**Silicate formation and the upper oxygen limit of an oxide on silicon**

An oxide film MOₓ lies on silicon and exchanges oxygen with a gas. The upper oxygen limit is the oxygen pressure above which the film and pure silicon are no longer the equilibrium assemblage. If the film forms a silicate with a negative standard energy of formation from the two oxides, this limit lies below the pressure at which silicon forms free SiO₂. The derivation finds the limit, the silica activity there, and the order in which the phases appear.

**Premises and conventions**

1. Temperature T is uniform and fixed. The solids are Si, MOₓ, SiO₂ and the silicate MSiOₓ₊₂. No other solid forms; in particular, reduction of the film to metal or silicide is excluded.

2. Each solid is pure and has a fixed composition. Interface energies, strain and the pressure dependence of the solids' chemical potentials are left out of the model. The molar chemical potential of each solid then equals its standard value μ°.

3. Oxygen is an ideal gas with standard pressure p° = 100 kPa. Its chemical potential is μ(O₂) = μ°(O₂) + RT ln(p/p°), where p is the oxygen partial pressure. The gas is a reservoir that holds p fixed.

4. No silicon or metal M leaves the solids through the gas. The substrate holds more moles of Si than the film holds of M.

The two standard reaction energies, per mole of reaction as written, are

Si + O₂ = SiO₂,  ΔG_ox = μ°(SiO₂) − μ°(Si) − μ°(O₂)  (1)

MOₓ + SiO₂ = MSiOₓ₊₂,  ΔG_sil = μ°(MSiOₓ₊₂) − μ°(MOₓ) − μ°(SiO₂)  (2)

The case of interest is ΔG_sil < 0.

**The two equilibrium pressures**

Pure Si and pure SiO₂ coexist when μ°(SiO₂) = μ°(Si) + μ(O₂). Inserting the oxygen potential and (1) gives ΔG_ox = RT ln(p/p°). The coexistence pressure is therefore

p_ox = p° exp(ΔG_ox/RT).  (3)

The film can also take up silicon and oxygen directly. Adding reactions (1) and (2) cancels SiO₂:

MOₓ + Si + O₂ = MSiOₓ₊₂,  ΔG = ΔG_ox + ΔG_sil.  (4)

One mole of O₂ is consumed, whatever the value of x, because the silicate contains one more SiO₂ unit than the film oxide. Equilibrium of (4) requires ΔG_ox + ΔG_sil = RT ln(p/p°), so its pressure is

p_sil = p° exp[(ΔG_ox + ΔG_sil)/RT] = p_ox exp(ΔG_sil/RT).  (5)

For ΔG_sil < 0 the exponential is smaller than 1, and p_sil < p_ox. It remains to show that p_sil is the limit of the film, and that no free SiO₂ belongs to the equilibrium state between the two pressures.

**Which assemblage is stable**

Consider 1 mol of M and s mol of Si, with s > 1. Let y be the amount of silicate and z the amount of free SiO₂, both in moles. Conservation of M and Si fixes the other two amounts:

n(MOₓ) = 1 − y,  n(Si) = s − y − z.

All four amounts must be non-negative, so

0 ≤ y ≤ 1,  z ≥ 0,  y + z ≤ s.  (6)

The solids contain oxygen equivalent to

n(O₂) = (1 − y)x/2 + y(x + 2)/2 + z = x/2 + y + z

moles of O₂. At fixed temperature and fixed oxygen potential, the equilibrium state minimizes Ω = G − μ(O₂) n(O₂), where G is the Gibbs energy of the solids. Relative to the unreacted state y = z = 0,

ΔΩ = y[μ°(MSiOₓ₊₂) − μ°(MOₓ) − μ°(Si) − μ(O₂)] + z[μ°(SiO₂) − μ°(Si) − μ(O₂)].

The first bracket is ΔG_ox + ΔG_sil − RT ln(p/p°), which equals RT ln(p_sil/p) by (5). The second is ΔG_ox − RT ln(p/p°), which equals RT ln(p_ox/p) by (3). Hence

ΔΩ = RT [y ln(p_sil/p) + z ln(p_ox/p)].  (7)

This function is linear in y and z. Its minimum under the constraints (6) follows from the signs of the logarithms.

*Range p < p_sil.* Both logarithms are positive. Any positive y or z raises Ω, so y = z = 0. The stable assemblage is MOₓ + Si.

*Range p_sil < p < p_ox.* The first logarithm is negative and the second positive. The minimum has the largest possible y and the smallest possible z, namely y = 1 and z = 0. This point is allowed because s > 1. The film has turned wholly to silicate, and the assemblage is MSiOₓ₊₂ + Si without free SiO₂.

*Range p > p_ox.* Write (7) as

ΔΩ = RT [(y + z) ln(p_ox/p) + y ln(p_sil/p_ox)].  (8)

Both logarithms in (8) are negative. The minimum therefore has the largest y + z, which is s, together with the largest y, which is 1. Both are reached at z = s − 1. The assemblage is MSiOₓ₊₂ + SiO₂, and no elemental silicon remains.

At p = p_sil the coefficient of y in (7) vanishes while that of z is positive. Film oxide, silicate and silicon then coexist in any proportion allowed by (6), with z = 0. Thus p_sil is the upper oxygen limit of the film on pure silicon.

If instead ΔG_sil > 0, the second logarithm in (8) is positive. For p > p_ox the minimum is then y = 0, z = s, and for p < p_ox it is y = z = 0. No silicate forms, and the limit is p_ox. Both signs are covered by

p_up = p_ox min[1, exp(ΔG_sil/RT)].  (9)

**The silica activity at the limit**

The silica activity a is defined relative to pure SiO₂ by μ(SiO₂) = μ°(SiO₂) + RT ln a. It has a value even where no free SiO₂ is present: equilibrium with silicon and the gas sets μ(SiO₂) = μ°(Si) + μ(O₂). With (1) and (3) this becomes

RT ln a = RT ln(p/p°) − ΔG_ox,  so a = p/p_ox.  (10)

This relation holds while pure silicon is present. Equilibrium (2) between film oxide and silicate requires μ°(MSiOₓ₊₂) = μ°(MOₓ) + μ°(SiO₂) + RT ln a, which gives

a* = exp(ΔG_sil/RT).  (11)

Equation (10) then returns p_sil = a* p_ox, in agreement with (5). Raising the oxygen pressure over silicon raises the silica activity in proportion. The film turns to silicate when the activity reaches a*, and free SiO₂ appears when it reaches 1.

Equation (11) contains no property of silicon. Suppose the substrate is an alloy that holds the silicon activity at a_Si, and its other components form no oxide or other new phase. Then μ(Si) = μ°(Si) + RT ln a_Si, and (10) changes to a = a_Si p/p_ox. The silicate limit becomes p_sil/a_Si and the free-silica limit p_ox/a_Si. For a_Si < 1 both pressures rise, while their ratio remains a*.

**Effect of temperature on the separation**

The separation of the limits is ln(p_sil/p_ox) = ΔG_sil/RT. The Gibbs–Helmholtz relation at constant standard pressure gives

d ln(p_sil/p_ox)/dT = −ΔH_sil/(RT²),  (12)

where ΔH_sil is the standard enthalpy of reaction (2). If ΔH_sil < 0, the logarithm rises with temperature. As long as ΔG_sil remains negative, the two limits then move closer together on a logarithmic pressure scale.

**The limit expressed as a gas ratio**

A mixture of hydrogen and water vapour can set the oxygen potential. Let both be ideal gases in equilibrium with O₂ through

H₂ + ½O₂ = H₂O,  with standard energy ΔG_w.

Let r = p(H₂O)/p(H₂) be held fixed by the gas supply. The equilibrium condition is ΔG_w + RT ln r − ½RT ln(p/p°) = 0, so

r = (p/p°)^(1/2) exp(−ΔG_w/RT).  (13)

Inserting (3) and (5) gives the ratios at the two limits:

r_ox = exp[(ΔG_ox/2 − ΔG_w)/RT],  r_sil = r_ox exp[ΔG_sil/(2RT)].  (14)

The factor ½ in the second exponent appears because r varies as the square root of p. Combining (10) and (13) gives the silica activity over pure silicon directly from the gas ratio:

a = (r/r_ox)².  (15)

**Numerical illustration: a model of HfO₂ on Si at 1100 K**

Here M = Hf and x = 2, so the silicate is HfSiO₄. The model uses the assumed standard energies ΔG_ox = −710 kJ/mol, ΔG_sil = −10 kJ/mol and ΔG_w = −185 kJ/mol at this temperature. The numbers below are results of this model under the four premises.

With RT = 9.15 kJ/mol, equation (11) gives the silica activity at the film's limit:

a* = exp(ΔG_sil/RT) = 0.335.

The equilibrium oxygen pressures from (3) and (5) are

p_ox = 1.93 × 10⁻²⁹ Pa,  p_sil = 6.47 × 10⁻³⁰ Pa.

The corresponding gas ratios from (14) are

r_ox = 8.46 × 10⁻⁹,  r_sil = 4.90 × 10⁻⁹.

Now let the gas be supplied with r = 6 × 10⁻⁹. This ratio lies between r_sil and r_ox. Equation (15) gives a = 0.503, which lies between a* and 1. The oxygen pressure is p = a p_ox = 9.70 × 10⁻³⁰ Pa.

The two coefficients in (7) decide the state. Forming silicate from film, silicon and oxygen changes Ω by RT ln(p_sil/p) = −3.71 kJ per mole of silicate. Forming free SiO₂ from silicon and oxygen changes it by RT ln(p_ox/p) = 6.29 kJ per mole of SiO₂. The first is negative and the second positive. At equilibrium the model film has therefore turned wholly to HfSiO₄ on silicon, without free SiO₂. To keep HfO₂ stable on silicon, the H₂O/H₂ ratio must be below r_sil = 4.90 × 10⁻⁹.

The lowest of the three lines changes twice as r rises: at r_sil from HfO₂ + Si to HfSiO₄ + Si, and at r_ox from there to HfSiO₄ + SiO₂. Each line is ΔΩ from (7) for one fully formed assemblage, relative to unreacted HfO₂ + Si, at 1100 K with the model's standard energies and s = 2, that is, 2 mol of Si per mole of Hf.

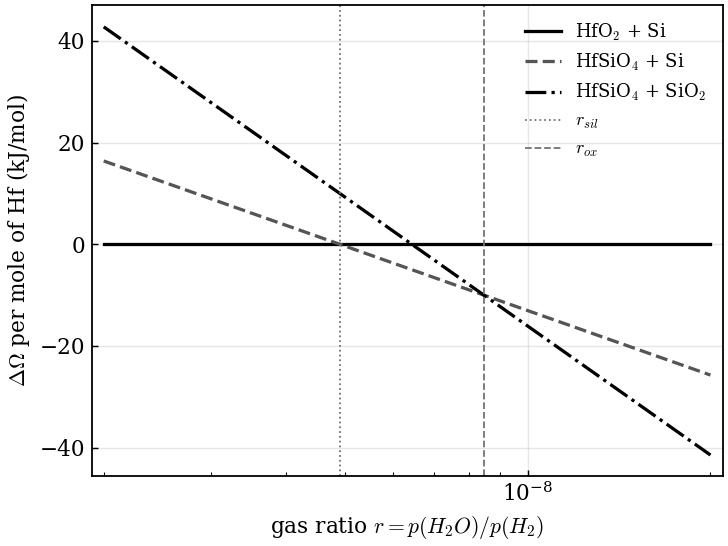

